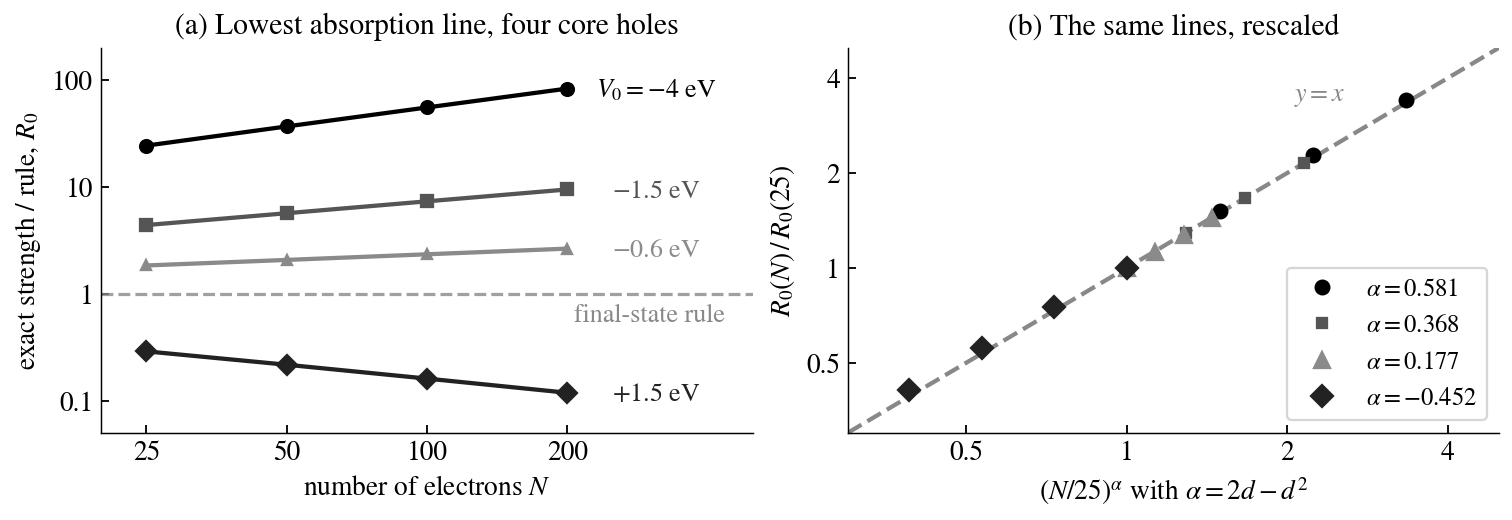

A core electron is lifted onto the end site of a model metal: a half-filled chain with hopping energy 2 eV. The static core hole shifts that site by $V_0$. The $N$ electrons have one spin and don't interact, and the temperature is zero. The final-state rule uses one-electron orbitals calculated with the hole present; $R_0$ compares the exact strength of the lowest line with that rule.

**1. Does the rule improve as the metal grows?**

No. In (a), every line moves away from the dashed level. Straight lines on two logarithmic axes mean power laws, $R_0\propto N^\alpha$, so each doubling of $N$ multiplies $R_0$ by the same factor. Test this with the highest circle in (b), where $N$ has grown eightfold. Its height is about 3.4, so $\alpha\approx\ln 3.4/\ln 8\approx0.59$. Compare that with the circles' entry in the legend, which comes from the formula for $\alpha$.

**2. Why aren't the lines for $-1.5$ and $+1.5$ eV mirror images?**

In $\alpha=2d-d^2$, $d$ is the downward shift of the levels near the Fermi energy, in units of their spacing. Reversing $V_0$ reverses $d$, but not $d^2$.

The legend lets you separate the two terms. Add the exponents for squares and diamonds: the linear terms cancel, leaving $-2d^2=-0.084$, so $|d|=0.205$. Subtract them instead and you get $4d=0.820$, which gives the same $d$.

The linear term comes from exchange between the incoming electron and the sea, and its sign follows the hole. The quadratic term is the shrinking overlap between the old and new Fermi seas. It weakens the line for either sign.

**3. Where would a hole with $V_0=-2$ eV appear in (b) at $N=200$?**

For this chain, $\tan(\pi d)=-V_0/(2\text{ eV})$. Here the tangent is 1, so $d=1/4$ and

$$\alpha=\frac12-\frac1{16}=0.4375.$$

The horizontal coordinate is $8^{0.4375}\approx2.5$. Go up from there to the dashed line to find the predicted growth of $R_0$. Expect a small deviation, since the law is exact only for large $N$: look at the leftmost diamond. The law doesn't give the line's starting height in (a), because dividing by $R_0(25)$ has removed it.

**4. Can a stronger hole potential make the slope in (a) as steep as you like?**

No. However large $|V_0|$ becomes, the arctangent keeps $d$ between $-1/2$ and $1/2$. The limiting exponents are

$$1-\frac14=\frac34\quad\text{(attraction)},\qquad -1-\frac14=-\frac54\quad\text{(repulsion)}.$$

For large $N$, doubling the metal can therefore strengthen the line relative to the rule by at most $2^{3/4}\approx1.7$, but can weaken it by a factor of up to $2^{5/4}\approx2.4$. The overlap term limits the gain and deepens the loss.